# Letter on the pressure between charged alumina plates in methanol

Dear Ingrid,

Take two large parallel plates a distance $D$ apart. Their inner faces carry the same uniform, fixed charge density $\sigma$, and their outer faces are uncharged. The liquid between them is a continuum of uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, and the ions are points that obey Poisson–Boltzmann theory. I use SI units, count $x$ from the midplane, set the potential $\psi$ to zero there, and write primes for $d/dx$. The gap is neutral as a whole, so the field vanishes inside the plates and behind them.

## Problem 1: What is conserved across the gap?

Ions of species $i$ have charge $q_i$ and density $n_i(x)=n_i(0)\,e^{-q_i\psi/kT}$. Find a combination of ion density and field that does not depend on $x$, and use it to relate the densities at wall and midplane.

**Solution.** Poisson's equation is $\varepsilon\psi''=-\sum_i q_in_i$. Differentiating the Boltzmann densities gives

$$\frac{d}{dx}\,kT\sum_i n_i=-\psi'\sum_i q_in_i=\varepsilon\psi'\psi''=\frac{d}{dx}\,\frac{\varepsilon\psi'^2}{2}.$$

Hence $kT\sum_i n_i-\varepsilon\psi'^2/2$ is the same at every $x$. By symmetry $\psi'(0)=0$. Gauss's law at the right-hand wall, with no field inside the plate, gives $\varepsilon\psi'(D/2)=\sigma$. Comparing wall and midplane, we obtain the contact value theorem:

$$kT\sum_i n_i(D/2)=kT\sum_i n_i(0)+\frac{\sigma^2}{2\varepsilon}.$$

## Problem 2: What pushes the plates apart?

The gap exchanges solvent with a reservoir in which the ion densities are $n_i^{b}$. The solvent is incompressible, the ions form a dilute ideal solution, and $\varepsilon$ does not depend on density. Find the disjoining pressure $\Pi$, defined as the force per area that drives the plates apart, in excess of the reservoir pressure.

**Solution.** Under these premises, equal solvent chemical potential means that the liquid pressure is $p=p_s+kT\sum_i n_i$, with the same $p_s$ in gap and reservoir. Consider the slab that reaches from the midplane through the right-hand plate into the reservoir.

- On its left face the field is zero, so no electrical stress acts, and the liquid pushes to the right with $p_s+kT\sum_i n_i(0)$.
- On its right face the field is zero too, and the reservoir pushes to the left with $p_s+kT\sum_i n_i^{b}$.

The difference is the load needed to hold the plate:

$$\Pi=kT\sum_i\left[n_i(0)-n_i^{b}\right].$$

With Problem 1 this becomes

$$\Pi=kT\sum_i\left[n_i(D/2)-n_i^{b}\right]-\frac{\sigma^2}{2\varepsilon}.$$

Seen from the wall, the ions push outwards while the electrical attraction $\sigma^2/2\varepsilon$ pulls inwards.

## Problem 3: Counterions only

Now let the reservoir be free of ions, so that the gap holds just the counterions that neutralise the plates. Take $\sigma<0$ and counterions of charge $+ze$; reversing the sign of every charge and of $\psi$ leaves $\Pi$ unchanged. Find the density profile and the pressure.

**Solution.** Write $n_0$ for the midplane density. The conserved quantity of Problem 1 gives

$$\frac{\varepsilon\psi'^2}{2}=kTn_0\left(e^{-ze\psi/kT}-1\right).$$

Substitute $w=e^{ze\psi/2kT}$. Then

$$w'^2=K^2(1-w^2),\qquad K^2=\frac{(ze)^2n_0}{2\varepsilon kT}.$$

With $w(0)=1$ the solution is $w=\cos Kx$; the constant $w=1$ is ruled out because it violates Poisson's equation. Therefore

$$\psi=\frac{2kT}{ze}\ln\cos Kx,\qquad n=\frac{n_0}{\cos^2Kx},\qquad 0<\frac{KD}{2}<\frac{\pi}{2}.$$

The wall condition fixes $K$:

$$\frac{2kTK}{ze}\tan\frac{KD}{2}=\frac{|\sigma|}{\varepsilon}.$$

Its left side rises from zero to infinity as $K$ goes from $0$ to $\pi/D$, so there is one root. Since $n^b=0$, Problem 2 gives

$$\Pi=kTn_0=2\varepsilon\left(\frac{kT}{ze}\right)^2K^2.$$

It helps to define the length $b=2\varepsilon kT/(ze|\sigma|)$, with which the wall condition reads $Kb\tan(KD/2)=1$.

## Problem 4: Does the work agree?

The force balance should match the free energy. At fixed $\sigma$ and $T$, the free energy of field and ions per plate area is

$$f=\int_{-D/2}^{D/2}\left[\frac{\varepsilon\psi'^2}{2}+kT\,n\left(\ln nv-1\right)\right]dx,$$

where $v$ is a constant volume. Show that $-df/dD=\Pi$.

**Solution.** By Problem 1 the field energy density is $kT(n-n_0)$, so the integrand is $kT(n\ln nv-n_0)$. Let $N=2|\sigma|/ze$ be the number of counterions per area and $n_s=n(D/2)$ the contact density. Integrate the logarithm by parts, using $\int n\,dx=(n_0/K)\tan Kx$ and $\frac{1}{2}(\ln n)'=K\tan Kx$:

$$\int_{-D/2}^{D/2} n\ln nv\,dx=N\ln n_sv-2n_0\int_{-D/2}^{D/2}\tan^2Kx\,dx=N\ln n_sv-2(N-n_0D).$$

Hence

$$\frac{f}{kT}=N\left(\ln n_sv-2\right)+n_0D.$$

The contact theorem gives $dn_s=dn_0$ at fixed charge, so

$$\frac{1}{kT}\frac{df}{dD}=\left(\frac{N}{n_s}+D\right)\frac{dn_0}{dD}+n_0.$$

Differentiating the wall condition in the form $KD=2\arctan(1/Kb)$ yields

$$\left(D+\frac{2b}{1+K^2b^2}\right)\frac{dK}{dD}=-K.$$

The fraction in the bracket equals $N/n_s$. Because $n_0\propto K^2$, it follows that $(D+N/n_s)\,dn_0/dD=-2n_0$. Thus $df/dD=-kTn_0=-\Pi$, in agreement with the force balance.

## Problem 5: Limits and bounds

Find $\Pi$ for wide and for narrow gaps, and bound it at any $D$.

**Solution.** *Wide gaps.* The wall condition can be written

$$KD+2\arctan Kb=\pi.$$

Since $0<\arctan y<y$ for $y>0$, we have $\pi/(D+2b)<K<\pi/D$. With the Bjerrum length $l_B=e^2/(4\pi\varepsilon kT)$ this gives

$$\frac{\Pi_L}{(1+2b/D)^2}<\Pi<\Pi_L,\qquad \Pi_L=\frac{\pi kT}{2z^2l_BD^2}.$$

As $D/b\to\infty$ the two bounds merge, and $\Pi$ tends to the Langmuir limit $\Pi_L$, which does not contain the charge.

*Narrow gaps.* With $u=KD/2$ the wall condition is $u\tan u=D/2b$. Since $\tan u>u$, we have $K^2<2/(bD)$, so

$$\Pi<\Pi_G,\qquad \Pi_G=\frac{2|\sigma|kT}{zeD}.$$

As $D/b\to0$, $u\to0$ and $\tan u/u\to1$, so $\Pi\to\Pi_G$. This is the pressure of an ideal gas with the mean counterion density $N/D$.

The two upper bounds cross where $\Pi_L/\Pi_G=\pi^2b/2D$ equals one, that is at $D^*=\pi^2b/2$.

## Problem 6: Your alumina plates in methanol

Model the plates and the liquid at 298 K with an assumed relative permittivity of 33, an assumed charge density of magnitude 0.01 C/m² on each inner face, and counterions of assumed valence 1. The reservoir is free of ions. Find the pressure at gaps of 2, 10 and 50 nm, and the effect of doubling the charge. Then find the gap at which a load of 10 kPa, in excess of the reservoir pressure, is carried by the double layer alone.

**Solution.** The lengths of the model are $l_B=$ 1.70 nm, $b=$ 1.50 nm and $D^*=$ 7.41 nm. Solving $KD+2\arctan Kb=\pi$ for each gap gives the table below. Its last column is the factor by which $\Pi$ grows when $|\sigma|$ is doubled, which halves $b$.

| $D$ (nm) | $\Pi$ (kPa) | $\Pi_G$ (kPa) | $\Pi_L$ (kPa) | Factor |
|---|---|---|---|---|
| 2 | 209 | 257 | 951 | 1.67 |
| 10 | 22.9 | 51.4 | 38.0 | 1.26 |
| 50 | 1.35 | 10.3 | 1.52 | 1.06 |

In the narrowest gap $\Pi$ is closer to the ideal-gas value, and in the widest it is closer to the Langmuir value. The factor falls from row to row: a pressure reading at the widest gap of the table says less about the plate charge than one at the narrowest.

The pressure $\Pi$ stays below both limits, approaching the ideal-gas line $\Pi_G$ in narrow gaps and the steeper Langmuir line $\Pi_L$ in wide ones. All three are plotted against the gap $D$ at 298 K, with $\varepsilon_r=$ 33, $|\sigma|=$ 0.01 C/m² and $z=$ 1 held fixed; the vertical line marks $D^*$, where the two limits cross.

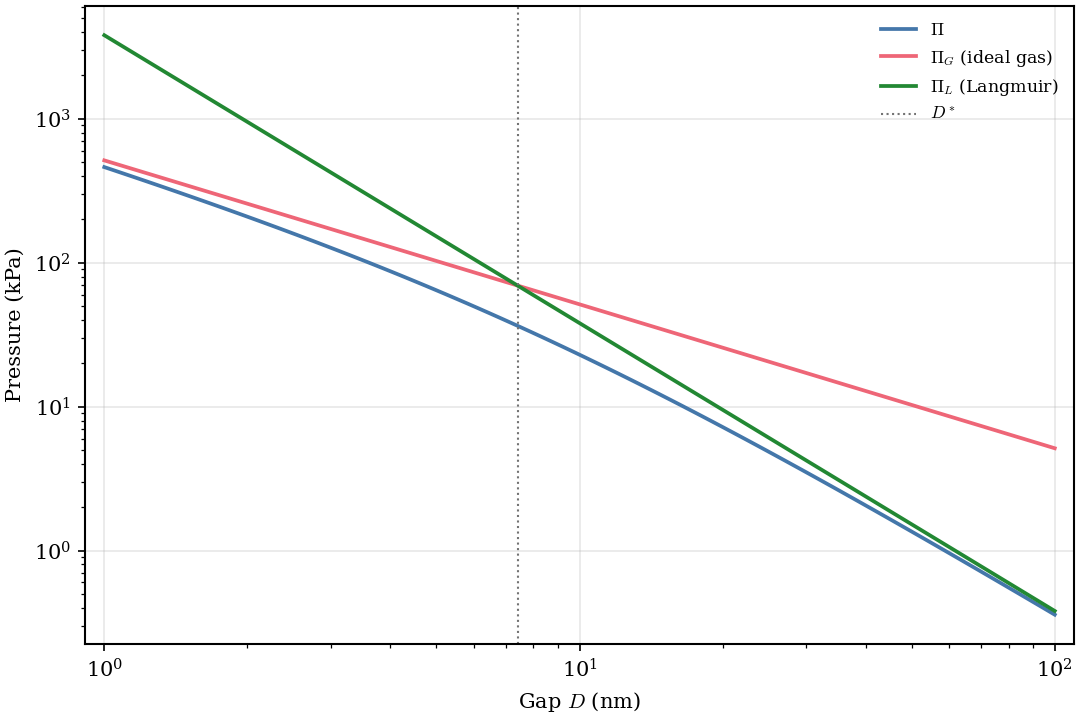

For the load, no root has to be searched. The pressure formula gives $K$ directly, and the wall condition then gives the gap:

$$K=\frac{ze}{kT}\sqrt{\frac{\Pi}{2\varepsilon}},\qquad D=\frac{2}{K}\arctan\frac{1}{Kb}.$$

At 10 kPa the model plates rest 16.6 nm apart. Doubling the charge moves them to 18.0 nm. No charge, however large, can hold them beyond $\pi/K=$ 19.5 nm under this load, because the arctangent stays below $\pi/2$.

Yours,

Tomas